Student: If I put a screening potential into the Dirac equation and also keep photon exchange, I count the repulsion of the electrons twice. How can that be the same theory?

Lecturer: The interaction gains a counterterm. First the conventions. We use atomic units, ħ = m = e = 4πε₀ = 1, so energies are in hartree and c = 1/α, with α the fine-structure constant. The nucleus is a fixed point charge Z, in whose field an electron has potential energy V = −Z/r. The Furry picture expands the electron field ψ in eigenfunctions of the Dirac Hamiltonian containing V. The extended Furry picture uses V + V_scr instead. We take

V_scr = σ/r,  V + V_scr = −ζ/r,  ζ = Z − σ,

with 0 < αζ < 1. We seek the energy of 1s² through first order, without rest energy or radiative loops, in the limit α → 0 at fixed Z and σ.

First route: Feynman rules in momentum space

Student: Where does the counterterm come from?

Lecturer: Write the Coulomb-gauge Hamiltonian as H_F + H_int. Here H_F holds the electron field in V and the free photons, and H_int holds the Coulomb interaction and the coupling to transverse photons. The density operator n = ½[ψ†, ψ], summed over spinor components, is defined without reference to any set of orbitals. Adding and subtracting one term gives

H₀ = H_F + ∫V_scr n d³r,  H′ = H_int − ∫V_scr n d³r.  (1)

The sum is unchanged. Orbitals and electron propagators now belong to the potential −ζ/r. Each vertex of the perturbation series carries −i times the interaction, so there is one new rule: a vertex +iV_scr between ψ† and ψ, with no photon attached.

Student: That diagram has one vertex and photon exchange has two. Why are they of the same order?

Lecturer: We define the order that way. Multiply each transverse-photon vertex by √λ, multiply the Coulomb interaction and the counterterm by λ, expand in λ, and set λ = 1 at the end. Our state fills the two 1s orbitals a and b, of opposite angular momentum projection. This closed shell is nondegenerate, and its shift at order λ, without loops, is

E₁ = ⟨ab|I(0)|ab⟩ − ⟨ba|I(0)|ab⟩ − ⟨a|V_scr|a⟩ − ⟨b|V_scr|b⟩.  (2)

I(ω) is the interaction through one photon of energy ω, and ω = 0 because a and b have equal energies. At momentum transfer k, I(0) couples the densities through 4π/k² and the transverse currents through −4π/(c²k²).

Student: What entitles you to drop the currents?

Lecturer: As α → 0 they tend to the finite currents of Pauli theory, so the factor 1/c² removes their term. The orbitals become spin-up and spin-down states with the spatial function

φ(r) = √(ζ³/π) exp(−ζr),

each of energy −ζ²/2. Hence E₀ = −ζ². The second term of (2) vanishes, because the Coulomb vertex preserves spin and the two spin states are orthogonal. The other terms depend on the Fourier transform of the density,

F(k) = (4ζ³/k) ∫₀^∞ r exp(−2ζr) sin(kr) dr = 16ζ⁴/(k² + 4ζ²)².

For an isotropic integrand, ∫d³k/(2π)³ with the weight 4π/k² reduces to (2/π)∫₀^∞ dk. Substitute k = 2ζ tan θ, so that F = cos⁴θ and dk = 2ζ dθ/cos²θ, with θ from 0 to π/2. On that interval cos²θ integrates to π/4 and cos⁶θ to 5π/32. The counterterm, acting on either electron, gives

−2σ (2/π) ∫₀^∞ F dk = −2σ (4ζ/π)(π/4) = −2σζ.  (3)

Photon exchange gives

(2/π) ∫₀^∞ F² dk = (4ζ/π)(5π/32) = 5ζ/8.  (4)

Together,

E₀ + E₁ = −(Z − σ)² + (5/8 − 2σ)(Z − σ).  (5)

The first order, which is the second term, vanishes at σ = 5/16.

Student: You tuned σ to cancel it. That says nothing yet about the sum.

Lecturer: Multiply out (5) and complete the square:

E₀ + E₁ = −Z² + 5Z/8 + σ² − 5σ/8 = −(Z − 5/16)² + (σ − 5/16)².  (6)

The terms proportional to Zσ have cancelled between E₀ and the counterterm. What remains is stationary at σ = 5/16, where it has its minimum, −(Z − 5/16)².

Second route: variation in coordinate space

Student: Everything hangs on the sign of a vertex you introduced yourself. Can you get (5) without a counterterm?

Lecturer: Start from the undivided Schrödinger Hamiltonian

H = −½∇₁² − ½∇₂² − Z/r₁ − Z/r₂ + 1/r₁₂.

Take a spin singlet with the spatial function Ψ = exp[−ζ(r₁ + r₂)], where ζ > 0 is now a free scale parameter, and evaluate the Rayleigh quotient Q(ζ) = ⟨Ψ|H|Ψ⟩/⟨Ψ|Ψ⟩. After an integration by parts the kinetic integrand is ½(|∇₁Ψ|² + |∇₂Ψ|²) = ζ²Ψ², so the mean kinetic energy is T = ζ².

For the potential energy use s = r₁ + r₂, t = r₁ − r₂ and u = r₁₂. The triangle inequalities give −u ≤ t ≤ u and 0 ≤ u ≤ s. Integration over the orientation of the triangle leaves the volume element

8π² r₁r₂u dr₁ dr₂ du = π²(s² − t²)u ds dt du.

Also 1/r₁ + 1/r₂ = 4s/(s² − t²). Since Ψ² = exp(−2ζs), the integrals over t and u are polynomial:

norm:  ∫du ∫dt (s² − t²)u = 8s⁵/15,
attraction:  ∫du ∫dt 4su = 8s⁴/3,
repulsion:  ∫du ∫dt (s² − t²) = 5s⁴/6.

With ∫₀^∞ sⁿ exp(−2ζs) ds = n!/(2ζ)ⁿ⁺¹ and the factor π², these become π²/ζ⁶, 2π²/ζ⁵ and 5π²/(8ζ⁵). Dividing by the norm gives the mean potential energy U = −2Zζ + 5ζ/8, and so

Q(ζ) = T + U = ζ² − 2Zζ + 5ζ/8.  (7)

Put Z = ζ + σ, and this is −ζ² + (5/8 − 2σ)ζ, the right side of (5). Its derivative dQ/dζ = 2ζ − 2Z + 5/8, taken at fixed Z, vanishes at ζ = Z − 5/16.

Student: But a Rayleigh quotient has no orders. Which part is E₁?

Lecturer: Apply H to Ψ, using −½∇² exp(−ζr) = (−ζ²/2 + ζ/r) exp(−ζr):

HΨ = (−ζ² + W)Ψ,  W = 1/r₁₂ − σ/r₁ − σ/r₂.

So Ψ is an eigenfunction of H − W with eigenvalue E₀ = −ζ², and the mean of W is Q − E₀ = E₁. The counterterm has appeared with its minus sign, although we did not put it in.

Student: Then is it an accident that one σ both cancels E₁ and makes the sum stationary?

Lecturer: It follows from scaling. Changing ζ dilates Ψ, with T proportional to ζ² and U to ζ, so ζ dQ/dζ = 2T + U = Q + T. Since T = −E₀, this equals E₁. With dζ = −dσ,

E₁ = −ζ d(E₀ + E₁)/dσ.  (8)

For ζ > 0 the two conditions are therefore the same, and both express the virial relation 2T + U = 0.

What each route assumes

Student: Both give (5). Do they need the same premises?

Lecturer: They share the fixed point nucleus. In the first route, the rearrangement (1) holds for any static local V_scr and at finite α. Equation (2) adds the counting in λ, a nondegenerate shell of two orbitals with equal energy, and the omission of self-energy and vacuum-polarisation loops. Equations (3) to (6) add the shape σ/r and the limit α → 0. This route yields coefficients of a series, and it proves neither convergence at λ = 1 nor a bound on the energy.

The second route assumes the Schrödinger Hamiltonian with instantaneous Coulomb repulsion from the outset, together with a singlet trial function having one scale parameter. It uses no expansion. Because that Hamiltonian is bounded below, the variational theorem makes (5) an upper bound on its ground energy for every σ < Z. The minimum lies in this range if Z > 5/16. Equation (8) uses in addition that all the potentials scale as inverse length.

Fe²⁴⁺ and the pure 1/Z series

Student: How much does screening buy in a highly charged ion?

Lecturer: For Fe²⁴⁺, with Z = 26, equation (5) gives, in hartree:

σ = 0:  E₀ = -676.000,  E₁ = 16.250,  sum = -659.750
σ = 5/16:  E₀ = -659.848,  E₁ = 0,  sum = -659.848
σ = 5/8:  E₀ = -643.891,  E₁ = -15.859,  sum = -659.750

The first line is the pure 1/Z series through first order, −Z² + 5Z/8, whose second term is 2.40 % of the first in magnitude. Choosing σ = 5/16 reduces the charge by 1.20 % and raises E₀ by 16.152 hartree. Yet the sum falls by just (5/16)² hartree, or 2.66 eV, independently of Z. Here that is 0.601 % of the unscreened first order. Leaving out the counterterm would raise the sum by 2σζ = 16.055 hartree, which is the double counting you objected to.

Student: If the theory is unchanged, where did that extra (5/16)² come from?

Lecturer: From second order. The Hamiltonian H − W + λW describes two electrons with nuclear charge q = ζ + λσ and repulsion λ/r₁₂. Rescaling lengths by 1/q shows that its ground energy is q² times a function of λ/q. The unperturbed level is isolated and nondegenerate, so this function has a power series near zero:

E(λ) = −q² + (5/8)λq + Kλ² + O(λ³).

The pure number K is the Z⁰ coefficient of the 1/Z series. Inserting q and collecting λ² gives

E₂ = K + 5σ/8 − σ².

Added to (6), this makes E₀ + E₁ + E₂ = −Z² + 5Z/8 + K for every σ. At σ = 5/16, screening has moved −(5/16)² from second order into zeroth order. Since W is not constant, it couples the ground state to higher states, each of which lowers the energy at second order. Thus E₂ < 0 and K < −(5/16)², so screening captures part of K and leaves a negative remainder.

The change in energy from its value at σ = 0 is plotted against σ for E₀ + E₁, for E₂ and for their sum, at Z = 26, although none of these changes depends on Z. At σ = 5/16, E₀ + E₁ reaches its minimum, lower by (5/16)² = 0.0977 hartree, and E₂ has risen by just as much. The two parabolas mirror each other at every σ, so the sum through second order stays flat.

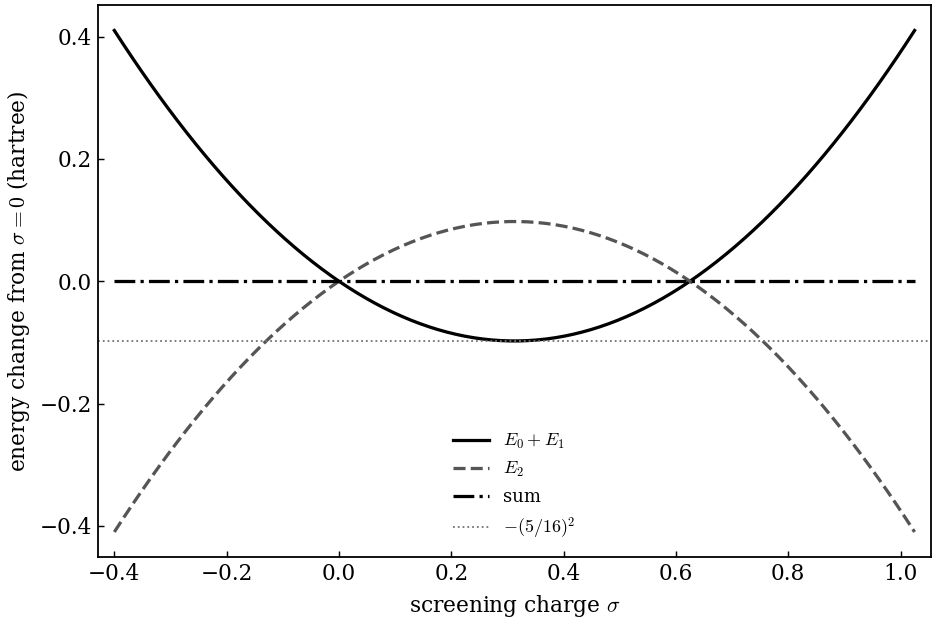

Student: Can I take the screened sum as the energy of the real ion, to within that gain?

Lecturer: No, it belongs to the limit α → 0. The Dirac 1s eigenvalue without rest energy is c²[√(1 − α²Z²) − 1]. For two electrons at Z = 26 and σ = 0, it puts E₀ lower than −Z² by 6.20 hartree. That change, which the limit discards, is 63 times the gain from screening.